# Appendix: Period of surface-plasmon interference lithography

## 1. Result, geometry and conventions

A metal fills the half-space $z<0$ and a resist fills $z>0$. Both are linear, isotropic, local and non-magnetic. The resist has a real relative permittivity $\varepsilon_d>0$, and the metal has

$$\varepsilon_m=-a+ib,\qquad a>\varepsilon_d,\quad b\ge 0 .$$

Fields vary in time as $e^{-i\omega t}$, so $b\ge0$ describes absorption. The vacuum wavelength is $\lambda$ and $k_0=\omega/c=2\pi/\lambda$. Two surface plasmons of the same frequency travel along $+x$ and $-x$ and have equal amplitudes at $x=0$. The resist responds to the time-averaged $|\mathbf E|^2$ at each point, called the exposure below.

The claim is that the interference term of the exposure has the period

$$\boxed{\,p=\frac{\lambda}{2\,\mathrm{Re}\,n},\qquad n=\sqrt{\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d}}\,}$$

with the root of positive real part, and that $p<\lambda/(2\sqrt{\varepsilon_d})$. With absorption, the word "period" refers to this oscillating term, because the background on which it sits varies with $x$ through the damping of the two waves.

A plasmon along $+x$ has fields proportional to $e^{ikx}$, with $k=k'+ik''$. Away from the interface they decay as $e^{-\kappa_d z}$ in the resist and as $e^{\kappa_m z}$ in the metal, with $\mathrm{Re}\,\kappa_d>0$ and $\mathrm{Re}\,\kappa_m>0$.

Both derivations end in an equation for $k^2$ that is obtained by squaring, so the signs of the roots have to be checked. For this purpose define

$$s=\sqrt{-(\varepsilon_m+\varepsilon_d)}=\sqrt{(a-\varepsilon_d)-ib},\qquad \mathrm{Re}\,s>0 .$$

Let $\alpha=\arctan(b/a)$ and $\beta=\arctan[b/(a-\varepsilon_d)]$, so that $0\le\alpha\le\beta<\pi/2$. The phase of $s$ is $-\beta/2$. The phase of $\varepsilon_d/s$ is therefore $\beta/2$, and that of $-\varepsilon_m/s$ is $\beta/2-\alpha$. Both lie between $-\pi/4$ and $\pi/4$, hence

$$\mathrm{Re}\,\frac{\varepsilon_d}{s}>0,\qquad \mathrm{Re}\,\frac{-\varepsilon_m}{s}>0. \tag{1}$$

## 2. First derivation: matching fields at the interface

**The mode.** Take a transverse-magnetic wave, whose magnetic field is $H_y=u(z)e^{ikx}$. In a medium of permittivity $\varepsilon$, Maxwell's equations give

$$u''=(k^2-\varepsilon k_0^2)\,u .$$

The decaying solutions are $u=H_0e^{-\kappa_dz}$ in the resist and $u=H_0e^{\kappa_mz}$ in the metal, with

$$\kappa_d^2=k^2-\varepsilon_dk_0^2,\qquad \kappa_m^2=k^2-\varepsilon_mk_0^2. \tag{2}$$

The common amplitude $H_0$ makes $H_y$ continuous at $z=0$.

The electric field follows from $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$:

$$E_x=-\frac{i}{\omega\varepsilon_0\varepsilon}\,\partial_zH_y,\qquad E_z=\frac{i}{\omega\varepsilon_0\varepsilon}\,\partial_xH_y. \tag{3}$$

Continuity of $E_x$ requires $\partial_zH_y/\varepsilon$ to be the same on both sides:

$$\frac{\kappa_m}{\varepsilon_m}+\frac{\kappa_d}{\varepsilon_d}=0. \tag{4}$$

Moving one term to the other side, squaring and inserting (2) gives

$$\varepsilon_d^2(k^2-\varepsilon_mk_0^2)=\varepsilon_m^2(k^2-\varepsilon_dk_0^2),$$

$$k^2(\varepsilon_d^2-\varepsilon_m^2)=\varepsilon_m\varepsilon_d(\varepsilon_d-\varepsilon_m)k_0^2 .$$

Since $\varepsilon_m\ne\varepsilon_d$, division by $\varepsilon_d-\varepsilon_m$ leaves

$$k^2=k_0^2\,\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d}=k_0^2n^2. \tag{5}$$

**The sign check.** Inserting (5) into (2) gives $\kappa_d^2=-\varepsilon_d^2k_0^2/(\varepsilon_m+\varepsilon_d)$ and $\kappa_m^2=-\varepsilon_m^2k_0^2/(\varepsilon_m+\varepsilon_d)$. By (1), the roots with positive real part are

$$\kappa_d=\frac{\varepsilon_dk_0}{s},\qquad \kappa_m=-\frac{\varepsilon_mk_0}{s}. \tag{6}$$

They satisfy (4) before squaring, so the mode exists.

**The exposure.** Add the wave along $-x$ with the same magnetic amplitude at $x=0$. In the resist,

$$H_y=2H_0\cos(kx)\,e^{-\kappa_dz},$$

and (3) gives

$$E_x=\frac{2i\kappa_dH_0}{\omega\varepsilon_0\varepsilon_d}\cos(kx)\,e^{-\kappa_dz},\qquad
E_z=-\frac{2ikH_0}{\omega\varepsilon_0\varepsilon_d}\sin(kx)\,e^{-\kappa_dz}.$$

For complex $k$,

$$|\cos kx|^2=\tfrac12\left[\cosh(2k''x)+\cos(2k'x)\right],\qquad |\sin kx|^2=\tfrac12\left[\cosh(2k''x)-\cos(2k'x)\right].$$

The two components thus oscillate in opposition, and their sum is

$$|\mathbf E|^2\propto e^{-2\mathrm{Re}(\kappa_d)z}\Big[(|k|^2+|\kappa_d|^2)\cosh(2k''x)-(|k|^2-|\kappa_d|^2)\cos(2k'x)\Big]. \tag{7}$$

The oscillation does not cancel. From (5) and (6), $k^2/\kappa_d^2=-\varepsilon_m/\varepsilon_d$, and therefore

$$\frac{|k|^2}{|\kappa_d|^2}=\frac{|\varepsilon_m|}{\varepsilon_d}>1. \tag{8}$$

The term $\cos(2k'x)$ repeats after

$$p=\frac{\pi}{k'}=\frac{\pi}{k_0\,\mathrm{Re}\,n}=\frac{\lambda}{2\,\mathrm{Re}\,n},$$

which is the stated result.

## 3. Second derivation: a self-sustained polarisation in the metal

**The integral equation.** Regard all space as filled with resist. The metal is then described by an excess polarisation

$$\mathbf P=\varepsilon_0(\varepsilon_m-\varepsilon_d)\mathbf E\quad(z<0),\qquad \mathbf P=0\quad(z>0).$$

A surface mode is a polarisation that is sustained by the field it radiates itself. No boundary condition is imposed at $z=0$; the wave equation with this source holds throughout space:

$$\nabla\times\nabla\times\mathbf E-q^2\mathbf E=\frac{k_0^2}{\varepsilon_0}\mathbf P,\qquad q^2=\varepsilon_dk_0^2 .$$

It is solved by

$$\mathbf E=\frac{1}{\varepsilon_0\varepsilon_d}\left[q^2\boldsymbol\Pi+\nabla(\nabla\cdot\boldsymbol\Pi)\right],\qquad \nabla^2\boldsymbol\Pi+q^2\boldsymbol\Pi=-\mathbf P. \tag{9}$$

To verify this, note that the curl of the gradient term vanishes, while $\nabla\times\nabla\times\boldsymbol\Pi=\nabla(\nabla\cdot\boldsymbol\Pi)+q^2\boldsymbol\Pi+\mathbf P$. The left side of the wave equation is then $q^2\mathbf P/(\varepsilon_0\varepsilon_d)$, which equals $k_0^2\mathbf P/\varepsilon_0$.

Try $\mathbf P=\mathbf P_0e^{ikx+\kappa_mz}$ in the metal, with $\kappa_m$ and $\mathbf P_0$ unknown. Define $\kappa_d$ by $\kappa_d^2=k^2-q^2$, $\mathrm{Re}\,\kappa_d>0$. The solution for $\boldsymbol\Pi$ that decays on both sides is

$$\boldsymbol\Pi=\mathbf P_0e^{ikx}\int_{-\infty}^0\frac{e^{-\kappa_d|z-z'|}}{2\kappa_d}\,e^{\kappa_mz'}\,dz'.$$

For a point inside the metal, splitting the integral at $z'=z$ gives, with $\kappa_m\neq\kappa_d$,

$$\boldsymbol\Pi=\mathbf P_0e^{ikx}\left[-\frac{e^{\kappa_mz}}{\kappa_m^2-\kappa_d^2}+\frac{e^{\kappa_dz}}{2\kappa_d(\kappa_m-\kappa_d)}\right]. \tag{10}$$

**Two conditions.** On the two exponentials, $\nabla$ acts as multiplication by

$$\mathbf v_m=(ik,0,\kappa_m),\qquad \mathbf v_d=(ik,0,\kappa_d).$$

Dot products are taken without complex conjugation, so $\mathbf v_d\cdot\mathbf v_d=\kappa_d^2-k^2=-q^2$.

The field in the metal must equal $\mathbf P/[\varepsilon_0(\varepsilon_m-\varepsilon_d)]$, which contains $e^{\kappa_mz}$ and no $e^{\kappa_dz}$. The second exponential in (10) must therefore drop out of $\mathbf E$:

$$q^2\mathbf P_0+\mathbf v_d(\mathbf v_d\cdot\mathbf P_0)=0. \tag{11}$$

This forces $\mathbf P_0$ to be parallel to $\mathbf v_d$, and any multiple of $\mathbf v_d$ fulfils it because $\mathbf v_d\cdot\mathbf v_d=-q^2$. In particular $P_{0y}=0$, so the polarisation of the mode is a result here.

The terms in $e^{\kappa_mz}$ must agree as well:

$$q^2\mathbf P_0+\mathbf v_m(\mathbf v_m\cdot\mathbf P_0)=-\frac{\varepsilon_d}{\varepsilon_m-\varepsilon_d}(\kappa_m^2-\kappa_d^2)\,\mathbf P_0. \tag{12}$$

Take the dot product with $\mathbf v_m$. Since $q^2+\mathbf v_m\cdot\mathbf v_m=\kappa_m^2-\kappa_d^2$, this yields

$$(\kappa_m^2-\kappa_d^2)\,\frac{\varepsilon_m}{\varepsilon_m-\varepsilon_d}\,(\mathbf v_m\cdot\mathbf P_0)=0,$$

and hence $\mathbf v_m\cdot\mathbf P_0=0$. Equation (12) then reduces to

$$\kappa_m^2-\kappa_d^2=-(\varepsilon_m-\varepsilon_d)k_0^2,\qquad\text{or}\qquad \kappa_m^2=k^2-\varepsilon_mk_0^2 .$$

The difference is non-zero, in agreement with $\kappa_m\ne\kappa_d$.

**The wave number.** The vector $\mathbf P_0$ is parallel to $\mathbf v_d$ and has zero product with $\mathbf v_m$. Thus $\mathbf v_m\cdot\mathbf v_d=0$, which reads

$$\kappa_m\kappa_d=k^2. \tag{13}$$

Squaring gives

$$(k^2-\varepsilon_mk_0^2)(k^2-\varepsilon_dk_0^2)=k^4 .$$

The terms in $k^4$ cancel, and $k^2(\varepsilon_m+\varepsilon_d)=\varepsilon_m\varepsilon_dk_0^2$ remains, so that $k=k_0n$. The decay constants are then $\kappa_d=\varepsilon_dk_0/s$ and $\kappa_m=-\varepsilon_mk_0/s$, with positive real parts by (1). Their product is $-\varepsilon_m\varepsilon_dk_0^2/s^2=k^2$, so (13) also holds before squaring.

**The fringes.** For $z>0$ the integral gives

$$\boldsymbol\Pi=\frac{\mathbf P_0\,e^{ikx-\kappa_dz}}{2\kappa_d(\kappa_m+\kappa_d)} .$$

Insert $\mathbf P_0\propto\mathbf v_d$ into (9). Up to a common factor, the field radiated into the resist has the $(x,z)$ components

$$\mathbf E_+=(-i\kappa_d,\;k)\,e^{ikx-\kappa_dz}.$$

Reflection $x\to-x$ produces the opposite plasmon, $\mathbf E_-=(i\kappa_d,\;k)\,e^{-ikx-\kappa_dz}$. Let it have an arbitrary relative phase $\varphi$. The interference term of $|\mathbf E_++e^{i\varphi}\mathbf E_-|^2$ is

$$2\,\mathrm{Re}\left[e^{-i\varphi}\,\mathbf E_+\cdot\mathbf E_-^*\right]=2\,(|k|^2-|\kappa_d|^2)\,e^{-2\mathrm{Re}(\kappa_d)z}\cos(2k'x-\varphi). \tag{14}$$

The damping factors of the two waves cancel in this product, because one grows with $x$ as the other falls. The prefactor is non-zero, since $k^2/\kappa_d^2=-\varepsilon_m/\varepsilon_d$ has a modulus above 1. A displacement by $p$ restores the term when $2k'p=2\pi$, so again $p=\lambda/(2\,\mathrm{Re}\,n)$. The phase $\varphi$ shifts the fringes and leaves their period unchanged.

## 4. Consequences and a model calculation

**Comparison with propagating waves.** Two plane waves in the resist that travel in opposite directions have the fringe period $p_0=\lambda/(2\sqrt{\varepsilon_d})$. For the plasmons,

$$\frac{n^2}{\varepsilon_d}=w=1+\frac{\varepsilon_d\,(a-\varepsilon_d+ib)}{(a-\varepsilon_d)^2+b^2}.$$

Hence $\mathrm{Re}\,w>1$. Since $(\mathrm{Re}\sqrt w)^2=(|w|+\mathrm{Re}\,w)/2\ge\mathrm{Re}\,w$, it follows that $\mathrm{Re}\,n>\sqrt{\varepsilon_d}$ and $p<p_0$. This holds for every $b\ge0$ as long as $a>\varepsilon_d$.

**Contrast.** Define the local contrast as the amplitude of the interference term divided by the background. Equations (7) and (8) give

$$V(x)=\frac{V_0}{\cosh(2k''x)},\qquad V_0=\frac{|\varepsilon_m|-\varepsilon_d}{|\varepsilon_m|+\varepsilon_d}. \tag{15}$$

Without absorption, $p$ becomes $(\lambda/2)\sqrt{(\varepsilon_m+\varepsilon_d)/(\varepsilon_m\varepsilon_d)}$. With $\rho=p/p_0=\sqrt{1-\varepsilon_d/a}$, the contrast is

$$V_0=\frac{\rho^2}{2-\rho^2}. \tag{16}$$

A shorter period relative to $p_0$ therefore costs contrast: as $\rho\to0$, the two field components approach equal strength and their opposed fringes cancel.

**Numbers.** Consider a model metal and a model resist at $\lambda$ = 633 nm, with assumed permittivities $\varepsilon_d$ = 2.5, $a$ = 12 and $b$ = 1.2. The complex index is $n=n'+in''$ with $n'$ = 1.774 and $n''$ = 0.0231. The period is $p$ = 178.4 nm, against $p_0$ = 200.2 nm.

The exposure falls by a factor $e$ over a depth $1/(2\,\mathrm{Re}\,\kappa_d)$ = 62.5 nm in the resist. The contrast is 0.657 at $x=0$ and 0.593 at a distance of 1000 nm from it.

The table repeats the calculation for two further assumed values of $a$, with $\varepsilon_d$ and $b$ unchanged. The length $L=1/(2k'')$ is the distance over which $|\mathbf E|^2$ of a single plasmon falls by a factor $e$.

| $a$ | $p$ (nm) | $V_0$ | $L$ (nm) |
|---|---|---|---|
| 6 | 156.0 | 0.420 | 373 |
| 12 | 178.4 | 0.657 | 2190 |
| 24 | 189.5 | 0.812 | 1.04 × 10⁴ |

In this model, the metal with the smallest $a$ gives the shortest period, together with the lowest contrast and the shortest propagation length.

How much contrast does a shorter period cost? The figure shows the relative period $p/p_0$ and the contrast $V_0$ at $x=0$ as functions of $a$, with $\varepsilon_d$ = 2.5 and $b$ = 1.2 held fixed. Both fall as $a$ decreases, but the contrast falls much more steeply than the period.

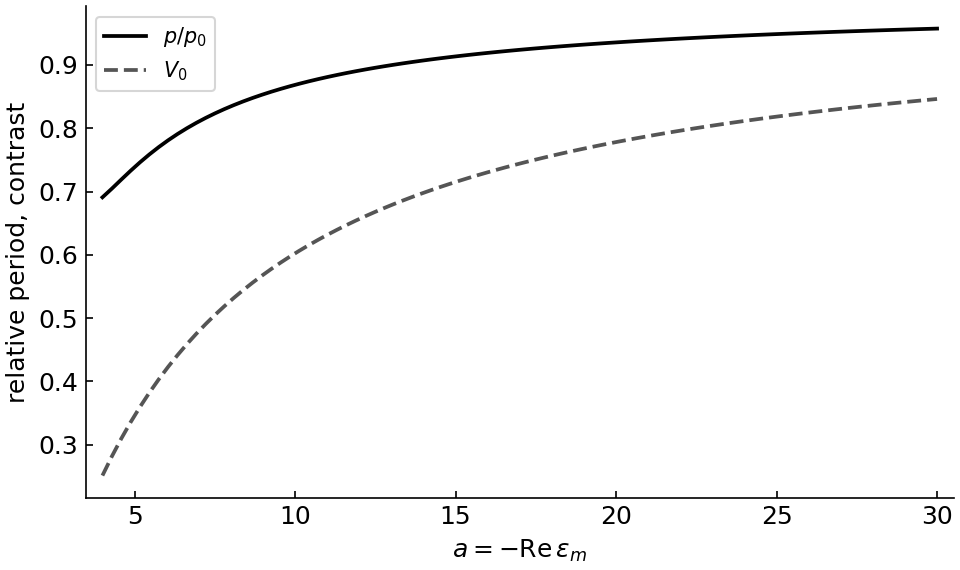

## 5. What each route assumes

**Both routes** assume:

- Maxwell's equations with local, linear, isotropic and non-magnetic media;
- a sharp, flat interface between two half-spaces, so that the metal is thick and the resist has no upper surface;
- a lossless resist and a metal with $\mathrm{Re}\,\varepsilon_m<-\varepsilon_d$ and $\mathrm{Im}\,\varepsilon_m\ge0$;
- two mutually coherent plasmons of one frequency, with equal amplitudes at $x=0$, and no other light in the exposed region;
- a resist response set by the local time-averaged $|\mathbf E|^2$.

**The first route** also takes the wave to be transverse-magnetic and imposes continuity of the tangential fields $H_y$ and $E_x$. The exponential profiles then follow from the wave equation in each medium. The condition on the mode is (4), a balance of the two decay constants weighted by the permittivities.

**The second route** assumes neither the polarisation of the wave nor any matching condition. It uses the wave equation in a uniform background with the excess polarisation as its source, and requires the field to decay on both sides. It takes a single exponential as a trial profile in the metal, which self-consistency then confirms. The condition on the mode is (13), the orthogonality of two complex vectors. It contains no permittivity explicitly, yet leads to the same $k$ and the same period.